The energy delivered by an antiferroelectric capacitor can be obtained electrically, by integrating field $E$ over displacement $D$ along the discharge branch of the loop, or from the energy received by a load. We compared the two in a model of a 10 nm film whose grains return from a polar to a nonpolar state at fields spread over 0.6–1.4 MV/cm. The parameters are typical of ZrO₂-like films, not fitted to a device. For all three resistors the delivered energy levels off at the loop integral (Fig. 1, dashed line): the load sets the duration of the discharge, not its yield. The plateau also shows at what field the charge comes back. Dividing its height by that of the dotted line and multiplying by $E_m/2$, where $E_m$ = 3.5 MV/cm is the starting field, gives the mean field weighted by returned charge, about 1.2 MV/cm.

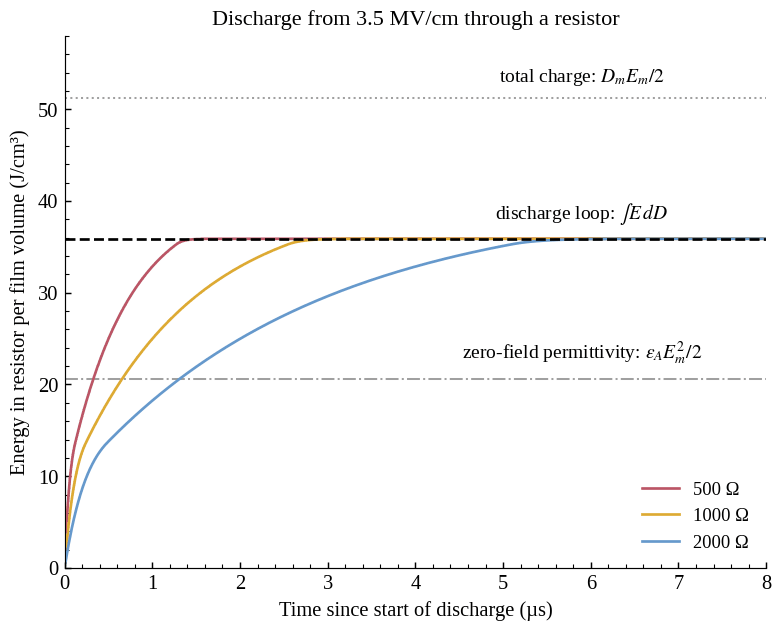

**Figure 1.** Calculated energy delivered to a resistor, per film volume, during discharge from 3.5 MV/cm (film area 10,000 µm²). Solid curves: three load resistances. Dashed line: integral of $E\,dD$ along the discharge branch. Dotted line: $D_mE_m/2$, the energy of a linear capacitor holding the same charge at the same field; $D_m$ is the displacement at $E_m$. Dash-dotted line: estimate from the zero-field permittivity $\varepsilon_A$ of the nonpolar state. Grains are assumed to switch without delay.

The route to the plateau contains the field itself. The power in the load is the squared voltage divided by the resistance $R$, so the energy per volume $w$ grows as $dw/dt = E^2d/(RA)$, with $d$ the film thickness and $A$ its area. For 2000 Ω this equals $5E^2$ J cm⁻³ µs⁻¹, with $E$ in MV/cm. Between 1 and 2 µs the blue curve gains about 7 J/cm³, which corresponds to $E \approx \sqrt{7/5} \approx 1.2$ MV/cm. The gain between 3 and 4 µs, read in the same way, gives 0.8 MV/cm. The field has thus lost only a third of its value in 2 µs. A linear capacitor with permittivity $\varepsilon_A$ would have a time constant of 0.67 µs in this circuit and would lose about 95% over the same time. The difference is the charge released by grains leaving the polar state, which sustains the voltage. Its release begins at the shoulder low on each curve, at the same energy for every load.

Because the model's $D(E)$ branch does not depend on speed, the three curves would coincide if plotted against $t/R$. In an experiment, this collapse would test whether the branch stays the same across the fourfold range of load resistance. Whether a loop recorded slowly predicts the energy of a fast discharge is tested by the plateau, whose height should equal the integral of that slow loop; switching delayed in the fast discharge would return charge at a lower voltage and leave the plateau below it.